# Response of the largest upset cluster from a Xe track end

## The question

A Xe ion comes to rest beneath a memory array. I represent the charge freed at the end of its track by a compact cloud, let it diffuse to the surface, and count the cells that collect more than their critical charge. I start at the depth that makes the cluster largest, and I want the sign and size of the change in the count when I do one of the following:

1. halve or double the critical charge;
2. halve or double the depth of the cloud;
3. shrink the layout of the array;
4. double the diffusion coefficient;
5. let the carriers recombine;
6. swell the cloud into a ball;
7. stretch the cloud into a line, normal or parallel to the surface.

For each change I first predict by reasoning and then calculate.

## Premises

- The semiconductor fills the half-space $w>0$, where $w$ is depth. At time $t=0$, carriers of one type, with total charge of magnitude $Q$, sit at a point at depth $z$. The lateral distance from that point is $r$.
- The carriers move by linear diffusion with a constant coefficient $D$, without drift or recombination.
- The whole plane $w=0$ absorbs, both at the cells and between them.
- The cell centres form a square lattice of pitch $p$, so each cell occupies $A_{\rm cell}=p^2$. A cell collects over an area $A<A_{\rm cell}$, which I treat as small: its charge is $A$ times the charge per unit area arriving at its centre.
- A cell upsets if the charge it collects over all time exceeds $Q_c$.
- The lateral position of the cloud is uniformly distributed over the lattice. $N$ is the number of upset cells averaged over that position.

Changes 5 to 7 each replace one of these premises and keep the rest.

## The baseline

Let $n$ be the density of diffusing charge and $\Psi=\int_0^\infty n\,dt$. Integrating $\partial n/\partial t=D\nabla^2 n$ over time gives $D\nabla^2\Psi=-Q\,\delta^3(\mathbf x-\mathbf x_0)$, with $\mathbf x_0$ the position of the cloud and $\Psi=0$ on the plane. An image of opposite sign meets the boundary condition:

$$\Psi=\frac{Q}{4\pi D}\left[\frac{1}{\sqrt{r^2+(w-z)^2}}-\frac{1}{\sqrt{r^2+(w+z)^2}}\right].$$

The charge absorbed per unit area is $\sigma=D\,\partial\Psi/\partial w$ at $w=0$:

$$\sigma=\frac{Qz}{2\pi R^3},\qquad R=\sqrt{r^2+z^2}. \tag{1}$$

Its integral over the plane is $Q$. Since $\sigma$ falls with $r$, the upset cells are those whose centres lie in a disc. On its rim $A\sigma=Q_c$, so the radius $r_c$ obeys

$$r_c^2=(L^2z)^{2/3}-z^2,\qquad L^2=\frac{QA}{2\pi Q_c}, \tag{2}$$

for $z<L$. For $z\ge L$ no cell upsets. As the cloud ranges over one lattice cell, the positions of all the cell centres relative to it cover the plane once. The mean count is therefore $N=\pi r_c^2/A_{\rm cell}$.

The derivative of (2) with respect to $z$ is $\tfrac23L^{4/3}z^{-1/3}-2z$. It vanishes at $z^{4/3}=L^{4/3}/3$, and the second derivative is negative, so this is the maximum. There $r_c^2=2L^2/(3\sqrt3)$, and

$$N_{\max}=\frac{QA}{3\sqrt3\,Q_cA_{\rm cell}},\qquad z_*=3^{-3/4}\sqrt{\frac{QA}{2\pi Q_c}}. \tag{3}$$

At this depth the rim has $r_c^2=2z_*^2$ and $R^2=3z_*^2$. A cell directly above the cloud collects $(R/z_*)^3Q_c=3\sqrt3\,Q_c$.

For a model array I assume $Q=$ 100 fC, $Q_c=$ 0.2 fC, $A=$ 0.01 µm² and $p=$ 0.2 µm. All numbers below belong to this model. I mark baseline values with the index 0. The cloud sits at $z_0=z_*=$ 0.391 µm, the rim has radius $r_0=$ 0.553 µm, and the mean cluster has $N_0=$ 24.1 cells.

Equation (3) bounds the mean over lateral positions. Counting lattice points in the baseline disc, I find 21 upsets when the cloud lies beneath a cell centre and 26 when it lies beneath the midpoint of two neighbouring cells. A single placement can thus exceed $N_{\max}$.

## Two tools

**For reasoning, a rim rule.** Suppose a change at fixed pitch multiplies $A\sigma/Q_c$ at the baseline rim by $1+\varepsilon$, with $\varepsilon$ small. Since $\sigma\propto R^{-3}$, the rim moves by $\delta(R^2)=\tfrac23\varepsilon R^2=2\varepsilon z_0^2$, which is $\delta(r_c^2)=\varepsilon r_0^2$. The enclosed area is $\tfrac12\oint r_c^2\,d\varphi$, with $\varphi$ the azimuth, so to first order in $\varepsilon$

$$\frac{\delta N}{N_0}=\langle\varepsilon\rangle, \tag{4}$$

where the brackets denote the average around the rim. One per cent more charge at the rim gives one per cent more upsets.

**For calculation, a scaled form of (2).** Let $\lambda$ be the factor by which $QA/Q_c$ changes, $\kappa$ the factor by which $A_{\rm cell}$ changes, and $u=z/z_0$. Then $L^2=3\sqrt3\,\lambda z_0^2$, and

$$\frac{N}{N_0}=\frac{3(\lambda u)^{2/3}-u^2}{2\kappa},\qquad \frac{N_{\max}}{N_0}=\frac{\lambda}{\kappa},\qquad \frac{z_*}{z_0}=\sqrt\lambda. \tag{5}$$

The first expression holds while it is positive; beyond that $N=0$. I keep $N$, the count at a stated depth, distinct from $N_{\max}$, the count after the depth has been chosen afresh.

## 1. Halving or doubling the critical charge

**Reasoning.** A lower threshold admits cells farther out, so the cluster grows. The rim rule makes $N$ inversely proportional to $Q_c$ for small changes, which suggests a factor of 2 for halving and $\tfrac12$ for doubling. By (3) these are the factors for $N_{\max}$. The best depth moves as well, so a cloud left at $z_0$ should fall short of the prediction in both directions.

**Calculation.** At $u=\kappa=1$, equation (5) gives $N/N_0=(3\lambda^{2/3}-1)/2$. Halving $Q_c$ means $\lambda=2$ and gives 1.88. Moving the cloud down to 0.553 µm recovers the full factor of 2, or 48.1 cells. Doubling $Q_c$ gives 0.445, which is below $\tfrac12$ as predicted.

The cluster at $z_0$ disappears when $Q_c$ has risen by $3\sqrt3$, to 1.04 fC, the charge collected directly above the cloud. Because $Q$, $A$ and $Q_c$ enter through $\lambda$, doubling the freed charge or doubling the collecting area at fixed pitch has the same effect as halving $Q_c$.

## 2. Halving or doubling the depth

**Reasoning.** A shallower cloud concentrates its charge on cells that were already upset. A deeper one spreads it over cells that stay below threshold. Starting from the maximum, both moves must lose, and the loss begins at second order. Differentiating (1) twice at fixed $r$ gives

$$\frac{1}{\sigma}\frac{\partial^2\sigma}{\partial z^2}=\frac{3(2z^2-3r^2)}{R^4}=-\frac{4}{3z_0^2}\quad\text{at the baseline rim}. \tag{6}$$

The first derivative is proportional to $r^2-2z^2$ and vanishes there. Hence $\varepsilon=-\tfrac23(u-1)^2$, and I predict $N/N_0\approx\tfrac56$ at half the depth and $\tfrac13$ at twice the depth.

**Calculation.** Equation (5) gives $N/N_0=(3u^{2/3}-u^2)/2$. This is 0.820 for $u=\tfrac12$ and 0.381 for $u=2$. Doubling the depth costs more than halving it. On the shallow side the count goes to zero as $u^{2/3}$, whereas on the deep side it ends at the finite depth $L=3^{3/4}z_0=$ 0.892 µm.

The plot below shows $N/N_0$ from (5) against depth for the baseline $Q_c=$ 0.2 fC and for half and twice that value, with $Q$, $A$ and $p$ held fixed. The rim-rule parabola $1-\tfrac23(u-1)^2$ follows the baseline curve near its maximum, lying above it on the shallow side and below it on the deep side. Each exact curve peaks at $u=\sqrt\lambda$ with height $\lambda$, so a cloud left at $z_0$ misses the maximum whether $Q_c$ is halved or doubled.

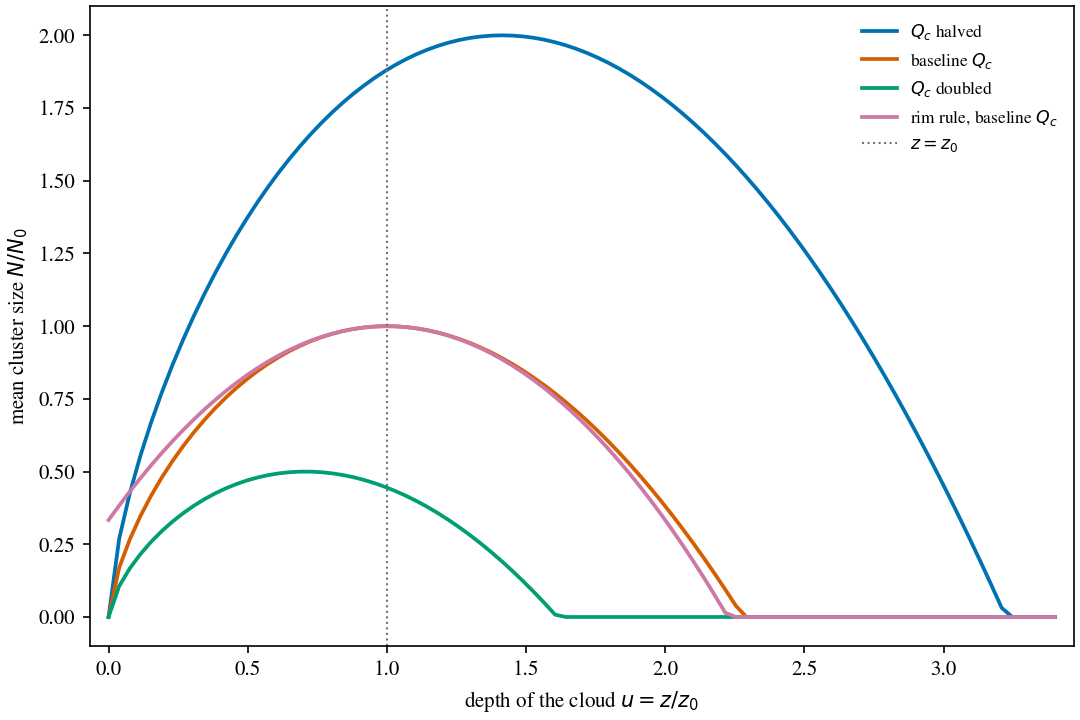

## 3. Shrinking the layout

**Reasoning.** I multiply all lateral dimensions of the array by $k=$ 0.7 and hold $Q$ and $Q_c$ fixed. A cell at a given distance from the cloud collects less, but more cells fit into a given area. Equation (3) contains the ratio $A/A_{\rm cell}$, which is unchanged, so $N_{\max}$ stays the same.

Time-integrated diffusion has no length of its own. Shrinking the array over a fixed cloud is therefore equivalent to lowering the cloud to $z_0/k$ beneath a fixed array. From change 2 I predict a loss, with $N/N_0\approx1-\tfrac23(1/k-1)^2=$ 0.878.

**Calculation.** With $\lambda=\kappa=k^2$ and $u=1$,

$$\frac{N}{N_0}=\frac{3k^{4/3}-1}{2k^2}.$$

This is the depth formula at $u=1/k$, and its value is 0.882. The largest cluster still has 24.1 cells, now reached at the depth 0.274 µm. If the shrink also lowers $Q_c$ by $k^2$, then $\lambda=1$. The disc keeps its size and best depth, and the count rises by $1/k^2=$ 2.04.

## 4. Doubling the diffusion coefficient

**Reasoning.** A larger $D$ runs the same random paths on a faster clock. It changes when a carrier lands and leaves unchanged where it lands. My upset criterion uses the charge collected over all time, so I predict no change.

**Calculation.** The time-dependent density is a spreading Gaussian minus its image. Its current density into the plane is

$$j(r,t)=\frac{Qz}{(4\pi D)^{3/2}\,t^{5/2}}\exp\!\left(-\frac{R^2}{4Dt}\right). \tag{7}$$

The time integral of $t^{-5/2}\exp(-R^2/4Dt)$ is $\tfrac12\sqrt\pi\,(4D/R^2)^{3/2}$. The factors of $D$ cancel and (1) returns, so $N/N_0=1$.

The pulse does respond. Setting $\partial j/\partial t=0$ puts its peak at $t=R^2/(10D)$. With an assumed $D=$ 20 cm²/s, the current at the rim peaks after 23.0 ps. Doubling $D$ shortens this to 11.5 ps and doubles the peak height.

## 5. Allowing recombination

**Reasoning.** I give the carriers an assumed lifetime $\tau=$ 5 ns. With the original $D$, the diffusion length is $\Lambda=\sqrt{D\tau}=$ 3.16 µm. Every cell loses charge, so the cluster shrinks.

A carrier that takes a time $t$ to arrive survives with probability $e^{-t/\tau}$. To first order in $1/\tau$, the fraction lost is the mean travel time divided by $\tau$. Weighting $t$ with (7) gives a mean travel time of $R^2/(2D)$. At the rim $R^2=3z_0^2$, so

$$\frac{\delta N}{N_0}\approx-\frac{3z_0^2}{2\Lambda^2}.$$

I predict a loss of 2.3 %.

**Calculation.** The equation for $\Psi$ becomes $D\nabla^2\Psi-\Psi/\tau=-Q\,\delta^3(\mathbf x-\mathbf x_0)$. In the image solution each inverse distance $1/d$ is replaced by $e^{-d/\Lambda}/d$, and the derivative at the plane gives

$$\sigma=\frac{Qz}{2\pi R^3}\left(1+\frac{R}{\Lambda}\right)e^{-R/\Lambda}. \tag{8}$$

Solving $A\sigma=Q_c$ numerically at $z=z_0$, I get $N/N_0=$ 0.980, a loss of 2.0 %.

To integrate (8) over the plane I use $r\,dr=R\,dR$ and note that $(1+R/\Lambda)e^{-R/\Lambda}/R^2$ is the derivative of $-e^{-R/\Lambda}/R$. The total collected charge is $Qe^{-z/\Lambda}$, a loss of 12 %. This is more than five times the fractional loss of cells. The survival factor in (8) falls with $R$, so the heaviest fractional losses occur outside the rim, where no cell was upset to begin with. The total charge responds at first order in $z_0/\Lambda$ and the cluster at second order.

## 6. Swelling the cloud into a ball

**Reasoning.** I spread the same charge with spherical symmetry about the same centre, keeping all of it below the surface. The near side delivers more to a given cell and the far side less. As a function of the source position, (1) is a derivative of $1/R$ and so satisfies Laplace's equation inside the semiconductor. By the mean-value theorem for harmonic functions, its average over a sphere equals its value at the centre. I predict no change.

**Calculation.** Take a shell of radius $a<z$. Let $\mu$ be the cosine of the polar angle on the shell, measured from the direction that leads from the cell to the centre. The ring at $\mu$ lies at a distance $\sqrt{R^2+a^2+2Ra\mu}$ from the cell and has mean depth $z(1+a\mu/R)$. Superposing (1),

$$\sigma=\frac{Qz}{2\pi R}\cdot\frac12\int_{-1}^{1}\frac{(R+a\mu)\,d\mu}{(R^2+a^2+2Ra\mu)^{3/2}}=\frac{Qz}{2\pi R^3}.$$

The last step follows because the integrand is $-\partial/\partial R$ of $(R^2+a^2+2Ra\mu)^{-1/2}$, whose average over $\mu$ is $1/R$ for $a<R$. A ball is a sum of shells, so $N/N_0=1$ for any spherically symmetric cloud of radius below 0.391 µm.

## 7. Stretching the cloud into a line

**Reasoning.** I now spread $Q$ uniformly along a segment of length $\ell$, centred at depth $z_0$ and tilted by $\theta$ from the surface normal. In a Taylor expansion about the centre the linear term averages to zero. The mean square displacement along the segment is $\ell^2/12$, so $\sigma$ changes by $\ell^2/24$ times its second derivative along the segment.

Around the rim, the mixed lateral and vertical derivative averages to zero. The second derivative along one lateral direction averages to half the lateral Laplacian, which by Laplace's equation is $-\tfrac12\,\partial^2\sigma/\partial z^2$. The averaged second derivative along the segment is thus $(\cos^2\theta-\tfrac12\sin^2\theta)\,\partial^2\sigma/\partial z^2$. With (6) and the rim rule, to order $\ell^2$,

$$\frac{\delta N}{N_0}=-\frac{\ell^2}{18z_0^2}\,\frac{3\cos^2\theta-1}{2}. \tag{9}$$

The sign depends on the direction of the track and reverses at $\cos^2\theta=\tfrac13$. For $\ell=z_0$ I predict a loss of $\tfrac1{18}$ for a normal segment and a gain of $\tfrac1{36}$ for a parallel one.

**Calculation, normal segment.** Integrating (1) over depth gives

$$\sigma=\frac{Q}{2\pi\ell}\left[\frac{1}{\sqrt{r^2+(z_0-\ell/2)^2}}-\frac{1}{\sqrt{r^2+(z_0+\ell/2)^2}}\right].$$

The root of $A\sigma=Q_c$ for $\ell=z_0$ yields $N/N_0=$ 0.943.

No distribution along the normal can give a gain. At fixed $r$, equation (1) is largest for $z=r/\sqrt2$, where $\sigma=Q/(3\sqrt3\,\pi r^2)$. Any distribution of $Q$ along one normal is a weighted average over depths and cannot exceed this value. Its upset cells therefore lie within $\pi r^2\le QA/(3\sqrt3\,Q_c)$, which is the bound (3) again.

**Calculation, parallel segment.** With $x$ along the segment, $y$ across it and $b^2=y^2+z_0^2$, integration of (1) gives

$$\sigma=\frac{Qz_0}{2\pi\ell b^2}\left[\frac{x+\ell/2}{\sqrt{(x+\ell/2)^2+b^2}}-\frac{x-\ell/2}{\sqrt{(x-\ell/2)^2+b^2}}\right].$$

For $\ell=z_0$ the rim moves out to 0.580 µm along the segment and in to 0.542 µm across it, from the baseline 0.553 µm. I solve for the rim at 16 equally spaced azimuths and sum $\tfrac12\oint r_c^2\,d\varphi$ by the trapezoidal rule. The result is $N/N_0=$ 1.026. The mean count exceeds the point-charge maximum, so the bound (3) does not extend to clouds stretched along the surface.

## Predictions against calculations

The centre of the cloud is at $z_0$ except in the two rows that change the depth.

| Change | Predicted $N/N_0$ | Calculated $N/N_0$ | Mean cells $N$ |
|---|---|---|---|
| $Q_c$ halved | below 2 | 1.881 | 45.3 |
| $Q_c$ doubled | below 1/2 | 0.445 | 10.7 |
| Depth halved | 0.833 | 0.820 | 19.7 |
| Depth doubled | 0.333 | 0.381 | 9.2 |
| Layout scaled by 0.7 | 0.878 | 0.882 | 21.2 |
| $D$ doubled | 1 | 1 | 24.1 |
| Lifetime of 5 ns | 0.977 | 0.980 | 23.6 |
| Ball below the surface | 1 | 1 | 24.1 |
| Normal segment, $\ell=z_0$ | 0.944 | 0.943 | 22.7 |
| Parallel segment, $\ell=z_0$ | 1.028 | 1.026 | 24.7 |

Because $N$ is stationary in depth at $z_0$, choosing the depth afresh after a small change does not alter the term of first order in that change. The leading terms for recombination and stretching are of first order in $1/\Lambda^2$ and $\ell^2$, respectively, and therefore apply to $N_{\max}$ as well. For a point cloud without recombination, equation (3) makes the largest mean cluster proportional to $Q/Q_c$ and to the collecting fraction $A/A_{\rm cell}$, and independent of $D$ and of a uniform scaling of the layout at fixed $Q/Q_c$. Recombination and stretching correct it at leading order through $(z_0/\Lambda)^2$ and $(\ell/z_0)^2$, respectively.